# Storage time of a long-base diode

## Statement

A one-sided p⁺n diode with a long base carries a steady forward current $I_F$. At $t=0$ the current is switched to a constant reverse value $-I_R$, where $I_F$ and $I_R$ are both positive. The **storage time** $t_s$ is the instant at which the excess hole density at the junction edge of the base reaches zero. Under the premises below it satisfies

$$\operatorname{erf}\sqrt{\frac{t_s}{\tau}}=\frac{I_F}{I_F+I_R},\qquad \operatorname{erf}z=\frac{2}{\sqrt\pi}\int_0^z e^{-y^2}\,dy, \tag{1}$$

where $\tau$ is the hole lifetime in the base. The storage time is thus fixed by the lifetime and the current ratio, and is independent of the junction area and the diffusion coefficient.

The base still holds excess holes at $t_s$. As a consequence,

$$t_s<t_c,\qquad t_c=\tau\ln\left(1+\frac{I_F}{I_R}\right), \tag{2}$$

where $t_c$ is the storage time of the quasi-static charge model defined below.

## Premises and conventions

1. **Geometry.** The diode is one-dimensional, with area $A$. The neutral n-type base has a uniform donor density $N_D$ and begins at the edge of the depletion layer, $x=0$, which is taken as fixed. A long base, much thicker than the diffusion length, is represented by the half-line $x\ge0$.
2. **Transport.** The hole density is $p=p_0+u$, with equilibrium value $p_0$ and excess $u(x,t)$. Injection is low, $|u|\ll N_D$. Holes in the base move by diffusion with a constant coefficient $D$, their drift is set to zero, and their net recombination rate is $u/\tau$ with constant $\tau$. The diffusion length is $L=\sqrt{D\tau}$. The excess and its gradient vanish as $x\to\infty$ and are square integrable.
3. **Current.** The terminal current $I$, counted positive from the p side to the n side, equals the hole diffusion current at $x=0$. Electron injection into the p⁺ side, generation and recombination in the depletion layer, and the current that charges the depletion layer are set to zero.
4. **Drive.** For $t<0$ the diode is in the steady state with $I=I_F$. From $t=0$ until at least $t_s$ the external circuit holds $I=-I_R$.
5. **Junction law.** The junction voltage $V$, positive in forward bias, obeys $p(0,t)=p_0e^{V/V_T}$. Here $V_T=k_BT/q$, $T$ is the temperature and $q$ is the elementary charge.

Premises 1 to 4 give equation (1). Premise 5 translates the density at the junction into a voltage.

## Proof

### Step 1. The boundary-value problem

By premise 2 the hole current density is $J=-qD\,\partial u/\partial x$. The continuity equation, $\partial u/\partial t=-q^{-1}\partial J/\partial x-u/\tau$, and premise 3 then give

$$\frac{\partial u}{\partial t}=D\frac{\partial^2u}{\partial x^2}-\frac{u}{\tau},\qquad I=-qAD\,\frac{\partial u}{\partial x}\bigg|_{x=0}.$$

Introduce a scaled depth, a scaled time and a density expressed as a current:

$$\xi=\frac{x}{L},\qquad \theta=\frac{t}{\tau},\qquad w=\frac{qAD}{L}\,u.$$

Since $D\tau/L^2=1$, the problem becomes

$$w_\theta=w_{\xi\xi}-w,\qquad -w_\xi(0,\theta)=I, \tag{3}$$

where the subscripts $\xi$ and $\theta$ denote partial derivatives. The circuit therefore prescribes the slope of the profile at the junction, and the density there is to be found.

### Step 2. The initial state

In the steady state $w_{\xi\xi}=w$, with solutions $e^{\xi}$ and $e^{-\xi}$. Decay at large depth excludes the first, and the boundary condition with $I=I_F$ fixes the amplitude of the second:

$$w(\xi,0)=I_F\,e^{-\xi}. \tag{4}$$

The excess density at the junction before switching is accordingly $u_F=I_FL/(qAD)$.

### Step 3. Reduction to a step response

At $t=0$ the current changes by $-(I_F+I_R)$. Because (3) is linear, write

$$w(\xi,\theta)=I_F\,e^{-\xi}-(I_F+I_R)\,g(\xi,\theta). \tag{5}$$

This satisfies (3) with $I=-I_R$ and the initial condition (4) if $g$ decays at large depth and obeys

$$g_\theta=g_{\xi\xi}-g,\qquad g(\xi,0)=0,\qquad -g_\xi(0,\theta)=1\quad(\theta>0). \tag{6}$$

The function $g$ is the response of a base in equilibrium to a unit step of current.

### Step 4. Solution by Laplace transformation

Let $G(\xi,s)=\int_0^\infty e^{-s\theta}g\,d\theta$ with $s>0$. As $g$ starts from zero, (6) transforms into $G_{\xi\xi}=(s+1)G$ with $-G_\xi(0,s)=1/s$. The decaying solution is

$$G(\xi,s)=\frac1s\,\frac{e^{-\xi\sqrt{s+1}}}{\sqrt{s+1}}.$$

To invert it, use the standard transform of the diffusion kernel, valid for $\sigma>0$ and $\xi\ge0$:

$$\int_0^\infty e^{-\sigma\theta}\,\frac{e^{-\xi^2/(4\theta)}}{\sqrt{\pi\theta}}\,d\theta=\frac{e^{-\xi\sqrt\sigma}}{\sqrt\sigma}.$$

Setting $\sigma=s+1$ multiplies the kernel by $e^{-\theta}$, and the factor $1/s$ corresponds to integration over time from zero. Hence

$$g(\xi,\theta)=\int_0^\theta\frac{e^{-\eta-\xi^2/(4\eta)}}{\sqrt{\pi\eta}}\,d\eta. \tag{7}$$

### Step 5. Closed form, verification and uniqueness

With $\operatorname{erfc}=1-\operatorname{erf}$, the integral (7) equals

$$g=\tfrac12\left[e^{-\xi}\operatorname{erfc}a-e^{\xi}\operatorname{erfc}b\right],\qquad a=\frac{\xi}{2\sqrt\theta}-\sqrt\theta,\quad b=\frac{\xi}{2\sqrt\theta}+\sqrt\theta. \tag{8}$$

To prove this, expand the squares of $a$ and $b$, which gives

$$e^{-\xi-a^2}=e^{\xi-b^2}=e^{-\theta-\xi^2/(4\theta)}\equiv E.$$

The derivative of $\operatorname{erfc}y$ is $-2e^{-y^2}/\sqrt\pi$, and $b-a=2\sqrt\theta$. The time derivative of (8) is therefore

$$g_\theta=\frac{E}{\sqrt\pi}\,(b_\theta-a_\theta)=\frac{E}{\sqrt{\pi\theta}},$$

which is the integrand of (7). Expression (8) also tends to zero as $\theta\to0$, so (7) and (8) coincide.

In the first depth derivative the two terms containing $E$ cancel, because $a_\xi=b_\xi=1/(2\sqrt\theta)$. In the second they add:

$$g_\xi=-\tfrac12\left[e^{-\xi}\operatorname{erfc}a+e^{\xi}\operatorname{erfc}b\right],\qquad g_{\xi\xi}=g+\frac{E}{\sqrt{\pi\theta}}. \tag{9}$$

Thus $g_\theta=g_{\xi\xi}-g$. At $\xi=0$ one has $a=-b$, and $\operatorname{erfc}(-b)+\operatorname{erfc}b=2$ gives $-g_\xi(0,\theta)=1$. All conditions in (6) are met.

Suppose that two solutions of (3) had the same initial profile and the same current. Their difference $\delta$ would obey the same differential equation, start from zero and have zero slope at $\xi=0$. Multiplying that equation by $2\delta$ and integrating by parts gives

$$\frac{d}{d\theta}\int_0^\infty\delta^2\,d\xi=-2\int_0^\infty\left(\delta_\xi^2+\delta^2\right)d\xi\le0.$$

A non-negative integral that starts at zero and cannot grow stays zero. Hence $\delta=0$, and the solution given by (5) and (8) is unique.

### Step 6. The density at the junction

Put $\xi=0$ in (7) and substitute $\eta=y^2$:

$$g(0,\theta)=\frac{2}{\sqrt\pi}\int_0^{\sqrt\theta}e^{-y^2}\,dy=\operatorname{erf}\sqrt\theta.$$

Equation (5) then gives

$$w(0,\theta)=I_F-(I_F+I_R)\operatorname{erf}\sqrt\theta. \tag{10}$$

The error function rises continuously and strictly from 0 towards 1. The right side of (10) therefore falls strictly from $I_F$ towards $-I_R$ and has a single zero. Setting it to zero at $\theta=t_s/\tau$ yields equation (1). ∎

## Consequences

### The profile during storage

Adding (8) and the first of equations (9) shows that

$$\frac{\partial}{\partial\xi}\left(e^{\xi}g\right)=e^{\xi}(g+g_\xi)=-e^{2\xi}\operatorname{erfc}b<0.$$

For positive $\xi$ and $\theta$ it follows that $g(\xi,\theta)<e^{-\xi}g(0,\theta)$. Also $g>0$ by (7). Inserting both bounds in (5) gives

$$w(0,\theta)\,e^{-\xi}<w(\xi,\theta)<I_F\,e^{-\xi}. \tag{11}$$

Up to $t_s$ the left side is non-negative, so the excess density is positive at every depth $x>0$ and stays below $u_F$. The low-injection condition of premise 2 thus holds throughout the storage interval if $u_F\ll N_D$.

### The junction voltage

Define the saturation current $I_S=qADp_0/L$. Premise 5 then reads $w(0,\theta)=I_S(e^{V/V_T}-1)$, and (10) gives

$$V(t)=V_T\ln\left[1+\frac{I_F-(I_F+I_R)\operatorname{erf}\sqrt{t/\tau}}{I_S}\right]. \tag{12}$$

The voltage starts from its forward value $V_F=V_T\ln(1+I_F/I_S)$ without a jump. It stays positive while the reverse current flows for $t<t_s$, and it passes through zero at $t_s$. The storage time can therefore be read as the zero crossing of the junction voltage.

### The stored charge and the bound (2)

The excess hole charge in the base is

$$Q=qA\int_0^\infty u\,dx=\tau\int_0^\infty w\,d\xi.$$

Integrating the differential equation (3) over depth and using its boundary condition gives the charge balance

$$\frac{dQ}{dt}=I-\frac{Q}{\tau}. \tag{13}$$

Equation (4) gives $Q(0)=\tau I_F$. With $I=-I_R$ the solution is

$$Q(t)=\tau\left[(I_F+I_R)\,e^{-t/\tau}-I_R\right]. \tag{14}$$

This expression decreases strictly and vanishes at the time $t_c$ of (2). By (11), $Q(t_s)>0$. Hence $t_s<t_c$, which proves (2).

Define the **quasi-static charge model** by keeping (13) and imposing the steady profile shape $w=w(0,\theta)e^{-\xi}$ at every instant. In that model $Q=\tau I_S(e^{V/V_T}-1)$, so charge and voltage vanish together, at $t_c$. By (2), it gives a longer storage time than the diffusion equation at the same lifetime and currents.

### Strong reverse drive

Write

$$r=\frac{I_R}{I_F},\qquad f=\frac{1}{1+r},\qquad z=\operatorname{erf}^{-1}f,$$

so that $t_s=\tau z^2$ and $t_c=-\tau\ln(1-f)$. For small $f$, inversion of the series $\operatorname{erf}z=(2/\sqrt\pi)(z-z^3/3+\dots)$ gives $z=(\sqrt\pi/2)\,f\,(1+\pi f^2/12+\dots)$. Squaring,

$$t_s=\frac{\pi}{4}\,\tau f^2\left[1+\frac{\pi}{6}f^2+O(f^4)\right]. \tag{15}$$

Since $t_c=\tau f\,[1+O(f)]$, the ratio $t_s/t_c$ tends to zero as $\pi f/4$ when $r\to\infty$.

### Extraction of the lifetime

A reading of $t_s$ at a known current ratio determines the lifetime as

$$\tau=\frac{t_s}{z^2}. \tag{16}$$

Readings at several ratios, plotted against $z^2$, lie on a line through the origin with slope $\tau$.

The sensitivity to an error in $r$ follows from $df=-f(1-f)\,d\ln r$ and $dz=(\sqrt\pi/2)\,e^{z^2}df$. At a fixed reading, $d\ln\tau=-2\,dz/z$, so

$$S\equiv\frac{\partial\ln\tau}{\partial\ln r}\bigg|_{t_s}=\frac{\sqrt\pi\,e^{z^2}f(1-f)}{z}. \tag{17}$$

Fitting the quasi-static model to the same reading gives instead an apparent lifetime

$$\tau_{\rm app}=\frac{t_s}{\ln(1+1/r)}=\tau\,\frac{t_s}{t_c}<\tau. \tag{18}$$

The ratio $t_s/t_c$ is positive at each $r$ and tends to zero for large $r$, so it is not constant. No single value of $\tau_{\rm app}$ makes the quasi-static model reproduce (1) at all current ratios.

## Numerical illustration

A germanium p⁺n diode with a given hole lifetime of 10 µs is switched at 300 K from a forward current of 1 mA to a reverse current of 2 mA. It is treated as a model diode that obeys premises 1 to 5, with these assumed parameters:

- diffusion coefficient $D$ = 50 cm²/s;
- area $A$ = 1 mm²;
- donor density $N_D$ = 10¹⁶ cm⁻³;
- equilibrium hole density $p_0$ = 4 × 10¹⁰ cm⁻³.

The lengths, densities and voltages below rest on these assumptions and are the model's. The times and charges follow from the lifetime and the currents.

**Forward state.** The diffusion length, which the base thickness must greatly exceed, is $L$ = 224 µm. The excess density at the junction is $u_F$ = 2.79 × 10¹⁴ cm⁻³. This is 2.8 % of the donor density, in keeping with low injection. The saturation current is 0.143 µA, the forward voltage is 229 mV, and the stored charge is 10 nC.

**Storage time.** The right side of (1) is $f$ = 0.333, whose inverse error function is $z$ = 0.3046. The storage time $\tau z^2$ is therefore

$t_s$ = **0.928 µs**.

At $t_s/2$, equation (12) gives a junction voltage of 196 mV, so most of the fall to zero takes place in the second half of the interval.

**Charge.** By $t_s$ the reverse current has withdrawn $I_Rt_s$ = 1.86 nC, and recombination has removed $\int_0^{t_s}(Q/\tau)\,dt$ = 0.802 nC. By (14), 7.34 nC remains in the base, which is 73.4 % of the initial charge.

**Extraction.** The quasi-static model with the same lifetime gives $t_c$ = 4.05 µs, which is 4.37 times the storage time. Fitted to $t_s$, it returns an apparent lifetime of 2.29 µs, whereas (16) returns 10 µs. By (17), an overestimate of the current ratio by 1 % raises the lifetime extracted from (16) by 1.4 % to first order.

For the same diode and forward current, other reverse currents give the following values.

| $I_R/I_F$ | $t_s$ (µs) | $t_c$ (µs) | $\tau_{\rm app}$ (µs) | $Q(t_s)/Q(0)$ |
|---|---|---|---|---|
| 1/5 | 9.56 | 17.9 | 5.34 | 0.261 |
| 1 | 2.27 | 6.93 | 3.28 | 0.593 |
| 2 | 0.928 | 4.05 | 2.29 | 0.734 |
| 5 | 0.221 | 1.82 | 1.21 | 0.869 |
| 10 | 0.0652 | 0.953 | 0.684 | 0.929 |

From row to row a stronger reverse current shortens the storage time, lowers the apparent lifetime, and leaves a larger share of the initial charge in the base when the junction voltage crosses zero.

The reverse current $I_R$ is varied continuously in the figure, which shows $t_s$ from (1) and $t_c$ from (2) on logarithmic axes at fixed $I_F$ = 1 mA and $\tau$ = 10 µs. The quasi-static time lies above $t_s$ throughout, and the two curves draw apart under strong drive, where $t_c$ falls as $1/I_R$ but $t_s$ as $1/I_R^2$. The leading term $\pi\tau f^2/4$ of (15) approaches $t_s$ from below and falls short of it by only 5.9 % at the $I_R$ = 2 mA of the worked example.

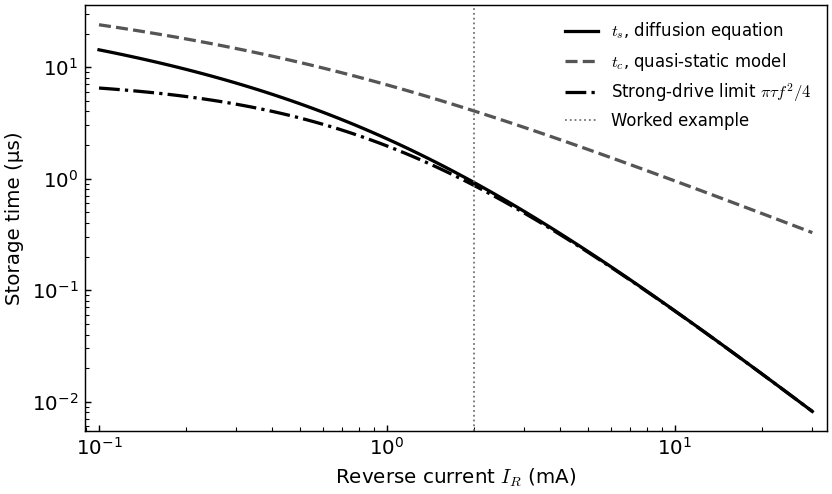

